# The isotropy theorem and extreme narrowing

## Premises and conventions

Hamiltonians are written in angular-frequency units. $\mathbf I$ is the total spin of a finite set of spins. A rotation $g$ through the angle $\theta$ about the unit vector $\mathbf e$ acts on the spins through $U=e^{-i\theta\,\mathbf e\cdot\mathbf I}$. An irreducible spin tensor of integer rank $k$ is a set of operators $T_{kq}$, $q=-k,\dots,k$, with

$$U T_{kq}U^\dagger=\sum_p T_{kp}D^k_{pq}(g),\qquad T_{kq}^\dagger=(-1)^qT_{k,-q},\tag{1}$$

where $D^k$ is the unitary Wigner matrix. For infinitesimal rotations, (1) gives

$$[I_z,T_{kq}]=qT_{kq},\qquad [I_\pm,T_{kq}]=\sqrt{k(k+1)-q(q\pm1)}\;T_{k,q\pm1}.\tag{2}$$

An operator $B$ with $[I_z,B]=QB$ has coherence order $Q$. The operator norm is $\|B\|^2=\mathrm{Tr}(B^\dagger B)$. The symbols $T_1$, $T_2$ and $T_{1\rho}$ denote relaxation times.

The results hold under five premises.

1. **Common Larmor frequency.** The static Hamiltonian is $H_0=\omega_0I_z$.
2. **Scalar coupling.** The spins couple to the classical configuration $X(t)$ of the fluid through
$$H_1=\sum_{k\ge1}\sum_q F_{kq}(X)^*\,T_{kq},\qquad F_{kq}^*=(-1)^qF_{k,-q}.$$
The second relation makes $H_1$ Hermitian. The $T_{kq}$ are built from spin operators alone, and rotating fluid and spins together changes nothing: $H_1(gX)=UH_1(X)U^\dagger$. We take one tensor per rank until Step 6.
3. **Stationary, isotropic fluid.** Averages $\langle\cdots\rangle$ do not depend on the origin of time, and a trajectory $X(t)$ is as probable as its rotated copy $gX(t)$.
4. **Short memory and weak coupling.** The correlation functions of the $F_{kq}$ are bounded in magnitude by $Ae^{-|t|/\tau_c}$. The root-mean-square size of $H_1$ times $\tau_c$ is much smaller than 1, and we work to second order in $H_1$ at times $t\gg\tau_c$. The initial spin state is independent of the fluid.
5. **High temperature.** With $\hbar|\omega_0|\ll k_BT$, thermal equilibrium is represented by adding to the equation of motion a source term independent of the density operator $\rho$. This term cancels from the equation for $\sigma$, the difference between $\rho$ and the steady solution.

## Step 1. How the fluid functions rotate

> **Predict.** The spin tensors rotate by (1), and $H_1$ is a scalar. What law must the $F_{kq}^*$ obey, and what is their mean?

Insert (1) into $H_1(gX)=UH_1(X)U^\dagger$ and compare the coefficients of each spin operator:

$$F_{kq}(gX)^*=\sum_p D^k_{qp}(g)\,F_{kp}(X)^*.\tag{3}$$

By Premise 3, a fluid average is unchanged when $X$ is replaced by $gX$, so we may also average it over all $g$. The tool for this is the orthogonality theorem for Wigner matrices, with the invariant measure normalised to $\int dg=1$:

$$\int dg\;D^k_{qp}(g)\,D^{k'}_{q'p'}(g)^*=\frac{\delta_{kk'}\delta_{qq'}\delta_{pp'}}{2k+1}.\tag{4}$$

Setting $k'=0$, for which $D^0=1$, shows that $D^k_{qp}$ averages to zero for $k\ge1$. Hence $\langle F_{kq}\rangle=0$.

## Step 2. The isotropy theorem

Write $F_{kq}(t)$ for $F_{kq}(X(t))$ and define

$$C^{kk'}_{qq'}(t)=\langle F_{kq}(0)^*F_{k'q'}(t)\rangle .$$

> **Predict.** For $k=k'=2$ there are twenty-five such functions. How many independent ones survive isotropy?

Rotate the whole trajectory, with the same $g$ at both times. Equation (3) and its complex conjugate give

$$C^{kk'}_{qq'}(t)=\sum_{p,p'}D^k_{qp}(g)\,D^{k'}_{q'p'}(g)^*\,C^{kk'}_{pp'}(t).$$

The left side does not depend on $g$. Averaging over $g$ with (4) yields the **isotropy theorem**:

$$\boxed{\langle F_{kq}(0)^*F_{k'q'}(t)\rangle=\delta_{kk'}\delta_{qq'}\,G_k(t)}\tag{5}$$

with

$$G_k(t)=\frac1{2k+1}\sum_p\langle F_{kp}(0)^*F_{kp}(t)\rangle .$$

One function per rank survives, and no model of the motion was needed to show it.

Complex conjugation turns the term $p$ of this sum into the term $-p$, by Premise 2, so $G_k$ is real. Stationarity gives $G_k(-t)=G_k(t)^*$, so $G_k$ is also even.

## Step 3. The relaxation superoperator

In the interaction frame, $\tilde B(t)=e^{iH_0t}Be^{-iH_0t}$, the density operator obeys $d\tilde\rho/dt=-i[\tilde H_1(t),\tilde\rho]$. Integrate once and substitute the result back:

$$\frac{d\tilde\rho}{dt}=-i[\tilde H_1(t),\rho(0)]-\int_0^t d\tau\,[\tilde H_1(t),[\tilde H_1(t-\tau),\tilde\rho(t-\tau)]].$$

The first term averages to zero by Step 1 and Premise 4. The second term is already of second order in $H_1$, so to that order $\tilde\rho(t-\tau)$ may be replaced by the averaged $\tilde\rho(t)$. For $t\gg\tau_c$ the upper limit becomes infinity. With Premise 5,

$$\frac{d\tilde\sigma}{dt}=-\int_0^\infty d\tau\,\big\langle[\tilde H_1(t),[\tilde H_1(t-\tau),\tilde\sigma(t)]]\big\rangle .\tag{6}$$

By (2), $\tilde T_{kq}(t)=e^{iq\omega_0t}T_{kq}$. Since $H_1$ is Hermitian, it can be written in two ways:

$$\tilde H_1(t)=\sum_{k,q}F_{kq}(t)^*e^{iq\omega_0t}T_{kq}=\sum_{k',q'}F_{k'q'}(t)\,e^{-iq'\omega_0t}T_{k'q'}^\dagger .$$

> **Predict.** The product of the two sums contains factors $e^{i(q-q')\omega_0t}$. Must the oscillating terms be dropped by a further approximation?

Use the first form in the inner commutator of (6) and the second in the outer one. Each term then carries the coefficient

$$\langle F_{kq}(t-\tau)^*F_{k'q'}(t)\rangle\,e^{i(q-q')\omega_0t}e^{-iq\omega_0\tau}=\delta_{kk'}\delta_{qq'}\,G_k(\tau)\,e^{-iq\omega_0\tau}.$$

Isotropy has already removed the oscillating terms. Define the one-sided transforms

$$J_k(\omega)=\int_0^\infty G_k(\tau)\cos\omega\tau\,d\tau,\qquad L_k(\omega)=\int_0^\infty G_k(\tau)\sin\omega\tau\,d\tau .$$

$J_k$ is half the power spectrum of $F_{kq}$, so $J_k\ge0$ by the Wiener–Khinchin theorem. With $\omega_q=q\omega_0$, equation (6) becomes

$$\frac{d\tilde\sigma}{dt}=-\sum_{k,q}\big[J_k(\omega_q)-iL_k(\omega_q)\big]\,[T_{kq}^\dagger,[T_{kq},\tilde\sigma]].$$

$L_k$ is odd in $\omega$, and changing $q$ to $-q$ exchanges $T_{kq}$ and $T_{kq}^\dagger$ in the double commutator. The $L_k$ terms therefore combine in pairs through the Jacobi identity,

$$[T^\dagger,[T,\sigma]]-[T,[T^\dagger,\sigma]]=-[[T,T^\dagger],\sigma].$$

The result is $d\tilde\sigma/dt=-i[H_d,\tilde\sigma]-\Gamma\tilde\sigma$, with the Hermitian shift Hamiltonian

$$H_d=\sum_k\sum_{q>0}L_k(\omega_q)\,[T_{kq},T_{kq}^\dagger]$$

and the relaxation superoperator

$$\boxed{\Gamma=\sum_{k,q}J_k(\omega_q)\,[T_{kq}^\dagger,[T_{kq},\,\cdot\,]]}\tag{7}$$

The inner commutator raises the coherence order by $q$ and the outer one lowers it by $q$, so $\Gamma$ conserves coherence order. Cycling the trace gives, for any operators $B$ and $B'$,

$$\mathrm{Tr}(B^\dagger\,\Gamma B')=\sum_{k,q}J_k(\omega_q)\,\mathrm{Tr}\big([T_{kq},B]^\dagger[T_{kq},B']\big).\tag{8}$$

Thus $\Gamma$ is Hermitian, and its eigenvalues, the relaxation rates, are non-negative.

## Step 4. Extreme narrowing

> **Predict.** The fluid has no preferred direction. Where in (7) does the direction of the field still enter, and which limit removes it?

It enters through the weights $J_k(q\omega_0)$, which distinguish the components $q$ defined about the $z$ axis. The inequalities $1-\cos u\le u^2/2$ and $|\sin u|\le|u|$, integrated against the bound of Premise 4, give

$$|J_k(\omega)-J_k(0)|\le A\tau_c\,(\omega\tau_c)^2,\qquad |L_k(\omega)|\le A\tau_c\,|\omega|\tau_c .$$

**Extreme narrowing** is the limit $k|\omega_0|\tau_c\to0$ for every rank present, taken at fixed $A\tau_c$ and $J_k(0)$. In this limit $H_d$ vanishes and $\Gamma$ becomes

$$\Gamma_0=\sum_kJ_k(0)\,\Lambda_k,\qquad \Lambda_k=\sum_q[T_{kq}^\dagger,[T_{kq},\,\cdot\,]].\tag{9}$$

The weights are now equal within each rank. Different ranks may keep different weights.

> **Predict.** Is rotating the spins and then applying $\Lambda_k$ the same as applying $\Lambda_k$ and then rotating?

Conjugation by $U$ acts on every factor of a commutator, so (1) gives

$$U(\Lambda_k\sigma)U^\dagger=\sum_{p,p'}\Big(\sum_qD^k_{pq}D^{k\,*}_{p'q}\Big)[T_{kp'}^\dagger,[T_{kp},U\sigma U^\dagger]].$$

The bracketed sum is $\delta_{pp'}$ because $D^k$ is unitary. The right side is therefore $\Lambda_k(U\sigma U^\dagger)$, and

$$\boxed{U(\Gamma_0\sigma)U^\dagger=\Gamma_0(U\sigma U^\dagger)}\tag{10}$$

for every rotation of the total spin. Equal weights were needed here, since a factor depending on $q$ would have stood inside the bracketed sum.

## Step 5. Ranks and coherence orders

Choose an orthonormal basis of spin operators made of irreducible tensors $B^\alpha_{KQ}$. Here $K$ is the rank, $Q$ is the coherence order, and $\alpha$ distinguishes tensors of equal rank. Define

$$M_{QQ'}=\mathrm{Tr}\big(B^{\alpha\,\dagger}_{KQ}\,\Gamma_0B^\beta_{K'Q'}\big).$$

> **Predict.** Which earlier argument applies to $M$? Does it also forbid mixing between different $\alpha$?

The argument of Step 2 applies. A trace is unchanged by conjugation with $U$, and (10) moves $U$ past $\Gamma_0$, so

$$M_{QQ'}=\sum_{P,P'}D^K_{PQ}(g)^*\,D^{K'}_{P'Q'}(g)\,M_{PP'}.$$

Averaging over $g$ with (4) gives

$$\boxed{\mathrm{Tr}\big(B^{\alpha\,\dagger}_{KQ}\,\Gamma_0B^\beta_{K'Q'}\big)=\delta_{KK'}\delta_{QQ'}\,R_K^{\alpha\beta}}\tag{11}$$

where $R_K^{\alpha\beta}$ is the mean of the diagonal elements $M_{PP}$ over $P=-K,\dots,K$.

Tensors of different rank do not mix, and the rates within a rank are independent of coherence order. Rotations do not act on $\alpha$, so tensors of equal rank may mix. They do so through one matrix $R_K$, the same for every $Q$.

## Step 6. The equality of the three relaxation times

$T_{1\rho}$ describes decay along a resonant rotating field of amplitude $\omega_1$. For this case replace $H_0$ by

$$H_0(t)=\omega_0I_z+\omega_1(I_x\cos\omega_0t+I_y\sin\omega_0t),$$

whose propagator is $U_0(t)=e^{-i\omega_0tI_z}e^{-i\omega_1tI_x}$.

> **Predict.** Equation (9) was derived without this field. What property of $U_0$ lets it survive?

$U_0$ is itself a rotation of the total spin. Hence $U_0^\dagger T_{kq}U_0=\sum_pT_{kp}D^k_{pq}(t)$, where $D^k(t)$ is the Wigner matrix belonging to $U_0(t)^\dagger$. In the interaction frame of $U_0$, equations (5) and (6) give

$$\frac{d\tilde\sigma}{dt}=-\sum_{k,p,p'}\int_0^\infty d\tau\,G_k(\tau)\,\big[D^k(t-\tau)D^k(t)^\dagger\big]_{pp'}\,[T_{kp'}^\dagger,[T_{kp},\tilde\sigma]].$$

The matrix product represents a rotation through an angle of at most $\Omega\tau$, with $\Omega=\sqrt{\omega_0^2+\omega_1^2}$. Its elements differ from those of the unit matrix by at most $k\Omega\tau$. The integral therefore differs from $J_k(0)\delta_{pp'}$ by at most $A\tau_c\cdot k\Omega\tau_c$. For $k\Omega\tau_c\to0$ we recover $d\tilde\sigma/dt=-\Gamma_0\tilde\sigma$.

Now prepare $\sigma(0)$ proportional to $I_{\mathbf e}=\mathbf e\cdot\mathbf I$ and observe the same component in the interaction frame. Its normalised decay curve is

$$\phi_{\mathbf e}(t)=\frac{\mathrm{Tr}\big(I_{\mathbf e}\,e^{-\Gamma_0t}I_{\mathbf e}\big)}{\mathrm{Tr}\,I_{\mathbf e}^2}.$$

Longitudinal decay has $\mathbf e$ along $z$, and free transverse decay has $\mathbf e$ along $x$. Spin-locked decay also has $\mathbf e$ along $x$, because $e^{-i\omega_1tI_x}$ leaves $I_x$ unchanged.

Any $I_{\mathbf e}$ equals $UI_zU^\dagger$ for some rotation. By (10), $U$ passes through $e^{-\Gamma_0t}$ and cancels in the trace, so the three curves coincide. Defining each relaxation time as the area under its curve,

$$\boxed{T_1=T_2=T_{1\rho}}\tag{12}$$

By (11), the common curve is a sum of exponentials whose rates are eigenvalues of the matrix $R_1$. If $I_z$ is an eigenoperator of $\Gamma_0$, it is a single exponential with time constant $T_1$.

> **Predict.** Suppose several interactions have the same rank and are correlated with one another. Does (12) survive?

Label them $a,b$. Step 2 gives $\langle F^a_{kq}(0)^*F^b_{k'q'}(t)\rangle=\delta_{kk'}\delta_{qq'}G_k^{ab}(t)$. Then $\Gamma_0$ is a sum of terms $\sum_q[T^{b\,\dagger}_{kq},[T^a_{kq},\cdot\,]]$ with weights $\int_0^\infty G_k^{ab}\,dt$. The unitarity argument of Step 4 applies to each term, so (10), (11) and (12) still hold.

## Step 7. The role of the scalar coupling

Consider one spin with an axial shielding anisotropy along a tumbling unit vector $\mathbf n$:

$$H_1=\sum_{j=x,y,z}h_jI_j,\qquad h_j=c\,\big(n_jn_z-\tfrac13\delta_{jz}\big),$$

where $c$ is proportional to the static field.

> **Predict.** The fluid is isotropic and the motion is fast. Is $T_1=T_2$?

Here rank-2 functions of $\mathbf n$ multiply rank-1 spin operators, so Premise 2 is not met. The $h_j$ are orthogonal combinations of the spherical harmonics $Y_{2,0}$ and $Y_{2,\pm1}$, which obey (3). By (5) they are mutually uncorrelated and share one time dependence.

Their mean squares are $c^2/15$, $c^2/15$ and $4c^2/45$. In extreme narrowing, (6) then gives the superoperator $\sum_jw_j[I_j,[I_j,\cdot\,]]$ with $w_x:w_y:w_z=3:3:4$.

The double commutator $[I_j,[I_j,I_i]]$ equals $I_i$ for $j\ne i$ and zero for $j=i$. Hence $1/T_1=w_x+w_y$ and $1/T_2=w_y+w_z$, so that $T_1/T_2=7/6$. Isotropy and fast motion do not imply (12) without Premise 2.

## Step 8. Rates for a single spin

For one spin of quantum number $I$, the Clebsch–Gordan series shows that each rank $K=0,\dots,2I$ occurs once among the operators. Each $R_K$ is then a number, and each rank decays as a single exponential.

To find $R_1$, put $B=B'=I_z$ in (8) and use (2). The norm $N_k=\|T_{kq}\|^2$ is independent of $q$, by the argument of Step 5 with $\Gamma_0$ replaced by the identity. With $\sum_qq^2=k(k+1)(2k+1)/3$ and $\mathrm{Tr}\,I_z^2=I(I+1)(2I+1)/3$,

$$R_1=\sum_kJ_k(0)\,N_k\,\frac{k(k+1)(2k+1)}{I(I+1)(2I+1)}.\tag{13}$$

Now take $I=1$ and a rank-2 coupling, with

$$T_{2,0}=\frac{3I_z^2-2}{\sqrt6},\qquad T_{2,\pm1}=\mp\tfrac12(I_zI_\pm+I_\pm I_z),\qquad T_{2,\pm2}=\tfrac12I_\pm^2 .$$

These have $N_2=1$, so (13) gives $R_1=5J_2(0)$.

> **Predict.** Before the narrowing limit is taken, the five operators $I_z$, $I_+$, $T_{2,0}$, $T_{2,1}$ and $T_{2,2}$ have five rates. How many distinct values remain in the limit?

Multiplying the $3\times3$ matrices gives

$$[T_{2,0},T_{2,1}]=-\tfrac{\sqrt6}{4}I_+,\qquad [T_{2,2},T_{2,-1}]=-\tfrac12I_+,$$

$$[T_{2,1},T_{2,-1}]=-\tfrac12I_z,\qquad [T_{2,2},T_{2,-2}]=I_z,$$

and $[T_{2,0},T_{2,2}]=[T_{2,1},T_{2,2}]=0$. The remaining commutators follow by taking adjoints. In particular, $H_d=[\tfrac12L_2(\omega_0)+L_2(2\omega_0)]I_z$, which shifts the precession frequency without causing decay.

For spin 1, a commutator with $T_{2,q}$ thus turns rank 2 into rank 1, and by (2) it turns rank 1 into rank 2. The double commutator keeps both rank and coherence order, so each of the five operators $B$ is an eigenoperator of $\Gamma$ at any $\omega_0$. By (8), its rate is

$$\sum_qj_{|q|}\,\frac{\|[T_{2,q},B]\|^2}{\|B\|^2},\qquad j_q=J_2(q\omega_0).$$

Using $\|I_z\|^2=2$ and $\|I_+\|^2=4$ gives the following rates.

| Operator | Rank $K$ | Order $Q$ | Rate | Extreme narrowing |
|---|---|---|---|---|
| $I_z$ | 1 | 0 | $j_1+4j_2$ | $5j_0$ |
| $I_+$ | 1 | 1 | $\tfrac32j_0+\tfrac52j_1+j_2$ | $5j_0$ |
| $T_{2,0}$ | 2 | 0 | $3j_1$ | $3j_0$ |
| $T_{2,1}$ | 2 | 1 | $\tfrac32j_0+\tfrac12j_1+j_2$ | $3j_0$ |
| $T_{2,2}$ | 2 | 2 | $j_1+2j_2$ | $3j_0$ |

Two values remain, one per rank, as (11) requires: $R_1=5j_0$ and $R_2=3j_0$.

The product $\omega_0\tau_c$ is varied in the figure, which shows the five rates of the table in units of $j_0$ for an exponential correlation function, so that $j_q=j_0/(1+q^2\omega_0^2\tau_c^2)$. For $\omega_0\tau_c\ll1$ the curves merge by rank, at $5j_0$ for $I_z$ and $I_+$ and at $3j_0$ for the three rank-2 operators. As $\omega_0\tau_c$ grows they separate by coherence order: the two rates with $Q=1$ tend to $\tfrac32j_0$, while the other three fall towards zero.

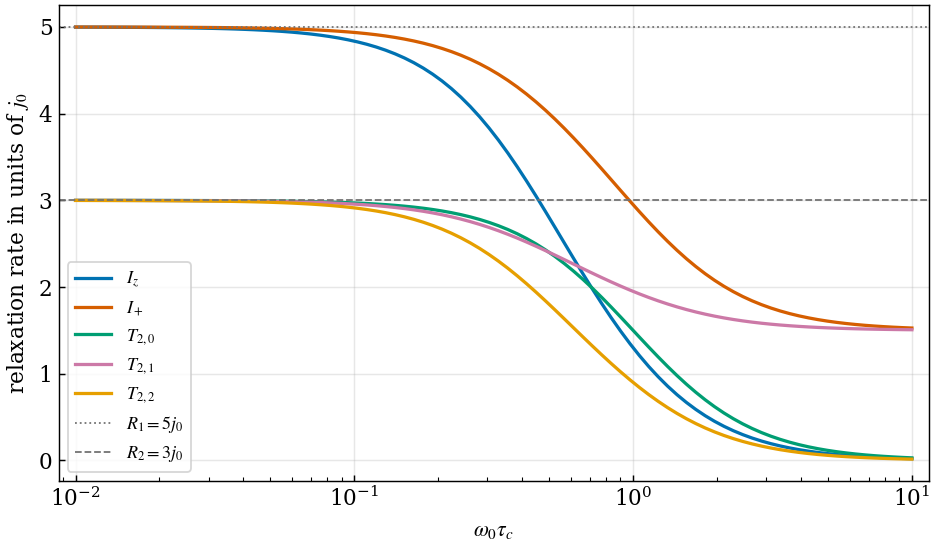

## Numerical illustration: ¹⁴N in liquid nitrogen

We model a ¹⁴N nucleus in the liquid as a single spin 1 whose sole coupling to the fluid is an axial quadrupole interaction along the molecular axis $\mathbf n$:

$$H_1=\frac b4\,\big[3(\mathbf I\cdot\mathbf n)^2-2\big],\qquad b=2\pi\chi,$$

where $\chi$ is the quadrupole coupling constant in frequency units. The axis is assumed to undergo isotropic rotational diffusion with coefficient $\kappa$.

Apply (1) to $T_{2,0}$ with a rotation that takes $z$ into $\mathbf n$, for which $D^2_{q0}=\sqrt{4\pi/5}\;Y_{2,q}(\mathbf n)^*$. This puts $H_1$ in the form of Premise 2, with

$$F_{2,q}=\frac{\sqrt6\,b}{4}\sqrt{\frac{4\pi}5}\;Y_{2,q}(\mathbf n).$$

The addition theorem for spherical harmonics turns the sum defining $G_2$ into

$$G_2(t)=\frac{3b^2}{40}\,\big\langle P_2\big(\mathbf n(0)\cdot\mathbf n(t)\big)\big\rangle .$$

The Legendre polynomial $P_2$ is an eigenfunction of the angular Laplacian with eigenvalue $-6$. Under rotational diffusion its average therefore decays as $e^{-|t|/\tau_c}$, with $\tau_c=1/(6\kappa)$. It follows that

$$J_2(\omega)=\frac{3b^2}{40}\,\frac{\tau_c}{1+\omega^2\tau_c^2},\qquad R_1=\frac38\,b^2\tau_c,\qquad R_2=\frac9{40}\,b^2\tau_c .$$

Take a temperature of 77 K, a Larmor frequency $|\omega_0|/2\pi$ of 30 MHz and a spin-lock amplitude $\omega_1/2\pi$ of 10 kHz. Assume a coupling constant $\chi$ of 5 MHz and a correlation time $\tau_c$ of 0.3 ps. The results below belong to the model with these two assumed parameters.

> **Predict.** Are the conditions of weak coupling, high temperature and extreme narrowing met? Which lives longer, the magnetisation or the double-quantum coherence $T_{2,2}$?

The three controlling quantities are each much smaller than 1:

- weak coupling: $b\tau_c$ = 9.42 × 10⁻⁶;
- high temperature: $\hbar|\omega_0|/k_BT$ = 1.87 × 10⁻⁵;
- extreme narrowing, for the rank $k=2$: $k\Omega\tau_c$ = 1.13 × 10⁻⁴.

The spectral density at zero frequency is $j_0$ = 22.2 s⁻¹. Every rate in the table is a positive combination of $j_0$, $j_1$ and $j_2$, so it lies below its limiting value by a fraction of at most $(2\omega_0\tau_c)^2$ = 1.28 × 10⁻⁸. The first two rows, evaluated at the finite Larmor frequency, give $T_1/T_2-1$ = 6.7 × 10⁻⁹.

The rank-1 rate is $R_1$ = 111 s⁻¹, so the magnetisation decays with

$T_1=T_2=T_{1\rho}$ = 9.01 ms.

The rank-2 rate is $R_2$ = 66.6 s⁻¹. The quadrupolar order $T_{2,0}$, the single-quantum coherence $T_{2,1}$ and the double-quantum coherence $T_{2,2}$ therefore outlive the magnetisation by the factor $5/3$, with the common lifetime 15.0 ms.